# Field commutators and microcausality

## General statement

SI units are used. A source-free field fills an unbounded, uniform medium that is linear, lossless, nonmagnetic and nondispersive, with refractive index $n$. The vacuum is the case $n=1$. Define

$$v=\frac{c}{n},\qquad \kappa=\frac{\hbar}{\varepsilon_0 n^2}.$$

The fields are Heisenberg operators in the Coulomb gauge: $\nabla\cdot\mathbf A=0$, $\mathbf E=-\partial_t\mathbf A$ and $\mathbf B=\nabla\times\mathbf A$. An unprimed field is taken at $(\mathbf r,t)$ and a primed field at $(\mathbf r',t')$, with $\mathbf R=\mathbf r-\mathbf r'$, $R=|\mathbf R|$ and $\tau=t-t'$. The symbol $\partial_k$ means $\partial/\partial R_k$, $\epsilon_{ijk}$ is the Levi-Civita symbol, and repeated Cartesian indices are summed. Commutators are understood as distributions.

**Equal times.** At $\tau=0$,

$$[E_i,B_j']=-i\kappa\,\epsilon_{ijk}\,\partial_k\delta^3(\mathbf R),\qquad [E_i,E_j']=[B_i,B_j']=0. \tag{1}$$

**Unequal times.** With the Pauli–Jordan function in the sign convention

$$D(R,\tau)=\frac{\delta(R-v\tau)-\delta(R+v\tau)}{4\pi R}, \tag{2}$$

the commutators are

$$[E_i,E_j']=v^2[B_i,B_j']=i\kappa v\left(\frac{\delta_{ij}}{v^2}\,\partial_\tau^2-\partial_i\partial_j\right)D, \tag{3}$$

$$[E_i,B_j']=-\frac{i\kappa}{v}\,\epsilon_{ijk}\,\partial_k\partial_\tau D. \tag{4}$$

They vanish off the light cone $R=v|\tau|$. Electric and magnetic fields averaged over two space-time regions therefore commute if no signal of speed $v$ connects the regions. This property is microcausality.

**Vector potential.** Outside the cone, $R>v|\tau|$, with $\hat{\mathbf R}=\mathbf R/R$,

$$[A_i,A_j']=-i\kappa\tau\,\frac{3\hat R_i\hat R_j-\delta_{ij}}{4\pi R^3},\qquad [E_i,A_j']=i\kappa\,\frac{3\hat R_i\hat R_j-\delta_{ij}}{4\pi R^3}. \tag{5}$$

The Coulomb-gauge potential thus violates the commutation property that $\mathbf E$ and $\mathbf B$ obey.

## The four-mode model

### Definition

Two perfectly conducting plates normal to $x$ enclose the medium and carry no net charge. The system is periodic in $y$ and $z$. Its period along $z$ is $L$, so that it forms a ring, and its cross-section normal to $z$ is $S$. The model keeps the fields $\mathbf A=A(z,t)\,\hat{\mathbf x}$, for which $E=-\partial_tA$ points along $x$ and $B=\partial_zA$ along $y$.

Between conductors, the Coulomb gauge is defined by requiring $\mathbf A$ to be orthogonal to $\nabla\chi$ for every periodic function $\chi$ that is constant on each plate. The integral $\int\mathbf A\cdot\nabla\chi\,dV$ is proportional to the difference of $\chi$ between the plates times $\int_0^LA\,dz$. The gauge condition is therefore $\int_0^LA\,dz=0$: it removes the uniform part of $A$, which is a gradient. The uniform part of $E$ vanishes by Gauss's law, because the plates are uncharged.

Of the remaining modes, keep $q_m=2\pi m/L$ with $m=\pm1,\dots,\pm M$ and frequencies $\omega_m=v|q_m|$:

$$A(z,t)=\sum_m\sqrt{\frac{\kappa}{2SL\omega_m}}\left(a_m e^{i(q_mz-\omega_mt)}+\text{h.c.}\right),\qquad [a_m,a_{m'}^\dagger]=\delta_{mm'}. \tag{6}$$

Put $N=2M+1$, and introduce a grid of spacing $a=L/N$ and time step $t_0=a/v$. Write $A_{p,l}=A(pa,lt_0)$ for integers $p$ and $l$. The greatest distance between two sites of the ring is $Ma$, and light travels the distance $a$ in one step. A site outside the cone after one step thus requires $M\ge2$. The smallest such model has $M=2$, with **four modes and five sites**.

The observables are the electric field $E_0=E(0,0)$, the magnetic field averaged over the cell from $pa$ to $(p+1)a$, and the electric field averaged over the time window from $lt_0$ to $(l+1)t_0$:

$$\bar B_{p,l}=\frac{A_{p+1,l}-A_{p,l}}{a},\qquad \bar E_{p,l}=-\frac{A_{p,l+1}-A_{p,l}}{t_0}. \tag{7}$$

### Result

For integer $u$, let $\Delta(u)$ equal 1 if $u$ is a multiple of $N$ and 0 otherwise. Then

$$[E_0,A_{p,l}]=\frac{i\kappa}{Sa}\,g(p,l),\qquad g(p,l)=\frac{\Delta(p-l)+\Delta(p+l)}{2}-\frac1N, \tag{8}$$

$$[E_0,\bar B_{p,l}]=\frac{i\kappa}{Sa^2}\,b(p,l),\qquad b(p,l)=g(p+1,l)-g(p,l), \tag{9}$$

$$[E_0,\bar E_{p,l}]=\frac{i\kappa v}{Sa^2}\,f(p,l),\qquad f(p,l)=g(p,l)-g(p,l+1). \tag{10}$$

On the ring the light cone of the origin consists of the grid points $p\equiv\pm l$ modulo $N$. At every other grid point $g=-1/N$, so the potential fails to commute with $E_0$. This constant cancels in $b$ and $f$, which vanish unless an end of the averaging interval lies on the cone.

For $N=5$ the values are as follows. Sites 3 and 4 lie at distances $2a$ and $a$ from the origin, measured the other way round the ring.

| | $p=0$ | $p=1$ | $p=2$ | $p=3$ | $p=4$ |
|---|---|---|---|---|---|
| $g(p,0)$ | 4/5 | −1/5 | −1/5 | −1/5 | −1/5 |
| $g(p,1)$ | −1/5 | 3/10 | −1/5 | −1/5 | 3/10 |
| $g(p,2)$ | −1/5 | −1/5 | 3/10 | 3/10 | −1/5 |
| $b(p,0)$ | −1 | 0 | 0 | 0 | 1 |
| $b(p,1)$ | 1/2 | −1/2 | 0 | 1/2 | −1/2 |
| $f(p,0)$ | 1 | −1/2 | 0 | 0 | −1/2 |
| $f(p,1)$ | 0 | 1/2 | −1/2 | −1/2 | 1/2 |

The row $b(p,0)$ is the equal-time commutator. It has opposite signs in the two cells that touch the origin and is zero in the other three.

### Numbers for two probe points

Let the two probe points of an electro-optic sampling arrangement lie 50 μm apart along $z$, with the field components along $x$ being sampled. The medium is a model semiconductor with an assumed index $n$ = 3. The ring has an assumed period $L$ = 125 μm and an assumed cross-section $S$ = 100 μm². All values below belong to this model.

The spacing is $a$ = 25 μm, so the probes occupy sites 0 and 2. The time step is $t_0$ = 250 fs, the light travel time between the probes is 500 fs, and $\kappa$ = 1.32 × 10⁻²⁴ V² s m.

| Commutator | Place and time of the second operator | Value divided by $i$ |
|---|---|---|
| $[E_0,\bar B_{0,0}]$ | cell touching the first probe, zero delay | −2.12 × 10⁻⁵ V² s/m³ |
| $[E_0,\bar B_{1,0}]$ | next cell, zero delay | 0 |
| $[E_0,\bar E_{2,0}]$ | second probe, 0 to 250 fs | 0 |
| $[E_0,\bar E_{2,1}]$ | second probe, 250 to 500 fs | −1060 V²/m² |
| $[E_0,A_{2,0}]=[E_0,A_{2,1}]$ | second probe, 0 or 250 fs | −1.06 × 10⁻¹⁰ V² s/m² |

By the Robertson inequality, the product of the standard deviations of two observables is at least half the modulus of their mean commutator. For $E_0$ and the field at the second probe, this bound is zero in the first window. In the second window, which ends on the cone, it is 529 V²/m² in every state.

In the unbounded medium, take the same two points and a delay of 100 fs. Light covers 9.99 μm in this time, so the points lie outside each other's cones and the commutators (3) and (4) vanish. Equation (5) gives $[E_x,A_x']/i$ = −8.42 × 10⁻¹³ V² s/m² and $[A_x,A_x']/i$ = 8.42 × 10⁻²⁶ V² s²/m².

## Proof for the model

Insert (6) into the commutator and combine the modes $m$ and $-m$:

$$[A(z,\tau),A(0,0)]=-\frac{2i\kappa}{SL}\sum_{m=1}^M\cos(q_mz)\,\frac{\sin\omega_m\tau}{\omega_m}.$$

The commutator depends on the two times through $\tau=t-t'$. Replacing the second operator by $E=-\partial_{t'}A$ therefore amounts to applying $+\partial_\tau$. Reversing the order of the operators then changes the sign:

$$[E_0,A(z,\tau)]=\frac{2i\kappa}{SL}\sum_{m=1}^M\cos(q_mz)\cos(\omega_m\tau).$$

With $z=pa$, $\tau=lt_0$ and $L=Na$, this has the form (8) with

$$g(p,l)=\frac2N\sum_{m=1}^M\cos\frac{2\pi mp}{N}\,\cos\frac{2\pi ml}{N}. \tag{11}$$

Each product of cosines is half the sum of the cosines with arguments $2\pi m(p-l)/N$ and $2\pi m(p+l)/N$. Define, for any real $u$,

$$\Delta(u)=\frac1N\sum_{m=-M}^{M}e^{2\pi imu/N}=\frac1N+\frac2N\sum_{m=1}^M\cos\frac{2\pi mu}{N}. \tag{12}$$

For integer $u$ the geometric sum equals 1 if $N$ divides $u$ and 0 otherwise, in agreement with the earlier definition. Substituting (12) into (11) gives (8). The term $-1/N$ appears because the mode $m=0$, removed by the gauge condition, is present in (12) and absent from (11). Equations (9) and (10) follow by taking the differences (7).

The zero at the second probe results from a cancellation between the two frequencies. With $\cos(2\pi/5)=(\sqrt5-1)/4$ and $\cos(4\pi/5)=-(\sqrt5+1)/4$, the terms $m=1$ and $m=2$ of (11) give

$$f(2,0)=-\frac{\sqrt5}{10}+\frac{\sqrt5}{10}=0.$$

Either pair of modes taken by itself would leave a nonzero commutator outside the cone.

Over the first time step the term $m=1$ rises by exactly as much as the term $m=2$ falls, as the plot of (11) against a continuous delay shows for the second probe ($p=2$, $N=5$). Their sum dips slightly in between but equals $-1/5$ at both $\tau=0$ and $\tau=t_0$, so that $f(2,0)=0$. It then climbs to $3/10$ on the light cone at $\tau=2t_0$, which gives $f(2,1)=-1/2$.

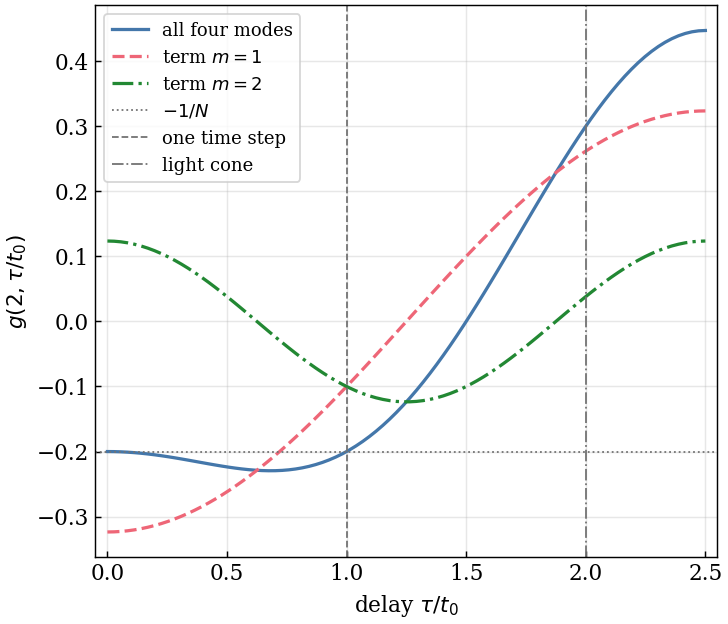

## Proof of the general statement

In the unbounded medium the mode expansion is

$$\mathbf A=\sum_{\lambda=1}^2\int d^3q\,\sqrt{\frac{\kappa}{2(2\pi)^3\omega}}\left(\mathbf e_{\mathbf q\lambda}\,a_{\mathbf q\lambda}\,e^{i(\mathbf q\cdot\mathbf r-\omega t)}+\text{h.c.}\right),$$

with $\omega=vq$ and $[a_{\mathbf q\lambda},a^\dagger_{\mathbf q'\lambda'}]=\delta_{\lambda\lambda'}\delta^3(\mathbf q-\mathbf q')$. The two real unit polarisation vectors are orthogonal to each other and to $\mathbf q$. Their sum of dyads is the transverse projector $P_{ij}=\delta_{ij}-q_iq_j/q^2$. Changing $\mathbf q$ to $-\mathbf q$ in the conjugate term gives

$$[A_i,A_j']=-i\kappa\int\frac{d^3q}{(2\pi)^3}\,P_{ij}\,e^{i\mathbf q\cdot\mathbf R}\,\frac{\sin\omega\tau}{\omega}=-\frac{i\kappa}{v}\left(\delta_{ij}D+\partial_i\partial_jU\right), \tag{13}$$

where

$$D=\int\frac{d^3q}{(2\pi)^3}\,e^{i\mathbf q\cdot\mathbf R}\,\frac{\sin vq\tau}{q},\qquad U=\int\frac{d^3q}{(2\pi)^3}\,e^{i\mathbf q\cdot\mathbf R}\,\frac{\sin vq\tau}{q^3}.$$

**The function $D$.** Angular integration leaves

$$D=\frac{1}{2\pi^2R}\int_0^\infty\sin(qR)\sin(vq\tau)\,dq.$$

The remaining integral equals $\frac{\pi}{2}[\delta(R-v\tau)-\delta(R+v\tau)]$, which proves (2). The Fourier form also shows that $D$ is odd in $\tau$ and that $\partial_\tau D=v\,\delta^3(\mathbf R)$ at $\tau=0$.

**The function $U$.** The Fourier forms give $-\nabla^2U=D$ and $\partial_\tau^2U=-v^2D$. By the first relation, $U$ is the Coulomb potential of a spherical shell of radius $v|\tau|$ and total weight $\int D\,d^3R=v\tau$. The shell theorem yields

$$U=\frac{v\tau}{4\pi R}\quad(R>v|\tau|),\qquad U=\frac{\operatorname{sgn}\tau}{4\pi}\quad(R<v|\tau|).$$

Outside the cone $D=0$ and $\partial_i\partial_j(1/R)=(3\hat R_i\hat R_j-\delta_{ij})/R^3$. Equation (13) then gives the first part of (5), and applying $-\partial_\tau$ gives the second.

**Electric fields.** The commutator $[E_i,E_j']$ is $-\partial_\tau^2$ applied to (13). The relation $\partial_\tau^2U=-v^2D$ eliminates $U$ and gives the right side of (3).

**Magnetic fields.** Taking the curl at both points multiplies the integrand of (13) by $q^2$, whereas the two time derivatives multiply it by $\omega^2=v^2q^2$. Hence $[E_i,E_j']=v^2[B_i,B_j']$.

**Mixed commutator.** A curl at the primed point, where $\partial/\partial r_k'=-\partial_k$, annihilates the gradient term of (13):

$$[A_i,B_j']=\frac{i\kappa}{v}\,\epsilon_{ijk}\,\partial_kD.$$

Applying $-\partial_\tau$ gives (4). At $\tau=0$, equation (4) reduces to the first part of (1), and (3) vanishes because it is odd in $\tau$.

## Comparison of the model with the general statement

**Field commutators.** Integration over $R_x$ and $R_y$ selects the waves that travel along $z$, which are those of the model. With $z=R_z$ and the unit step $\theta$, equation (2) gives

$$\int D\,dR_x\,dR_y=\tfrac12\operatorname{sgn}(\tau)\,\theta(v|\tau|-|z|).$$

The derivative of this expression with respect to $\tau$ is $\frac v2[\delta(z-v\tau)+\delta(z+v\tau)]$. Place $E_x$ at the origin and $B_y'$ at $(z',t')$, so that $z=-z'$ and $\tau=-t'$. Equation (4) becomes

$$\frac1S\int[E_x,B_y']\,dR_x\,dR_y=\frac{i\kappa}{2S}\,\frac{\partial}{\partial z'}\left[\delta(z'-vt')+\delta(z'+vt')\right]. \tag{14}$$

Averaging over a cell turns the derivative into the difference of the end values divided by $a$. The replacement $\delta(z)\to\Delta(z/a)/a$ then reproduces (9), including its sign and prefactor. By (12), $\Delta(z/a)/a$ is the Fourier series of the $L$-periodic delta function cut off at $|m|=M$. The model is thus the plane-wave part of the general result, made periodic and restricted to the retained modes.

**Vector potential.** Outside the cone in the unbounded medium, and at the grid points off the cone on the ring, the commutator of $E$ with $A$ is independent of the delay and equals $i\kappa$ times the kernel of the transverse projector at separated points. That kernel is $-1/(SL)$ on the ring and $\partial_i\partial_j(1/4\pi R)$ in the unbounded medium. Being static, it is removed by the time derivative that turns $A$ into $E$. Being a gradient, it is removed by the curl that turns $A$ into $B$.

**Range of validity.** The zeros of the four-mode model rest on integer $p$ and $l$. For a window of half a step at the second probe, which lies outside the cone, equation (11) gives

$$g(2,0)-g(2,\tfrac12)=\frac{\sqrt5-2}{10},$$

which is 0.0236. In the limit $M\to\infty$ at fixed $L$, the function $\Delta(z/a)/a$ tends to the periodic delta function. The field commutators then vanish as distributions everywhere off the cone, while $[E_0,A]$ keeps the value $-i\kappa/(SL)$ there.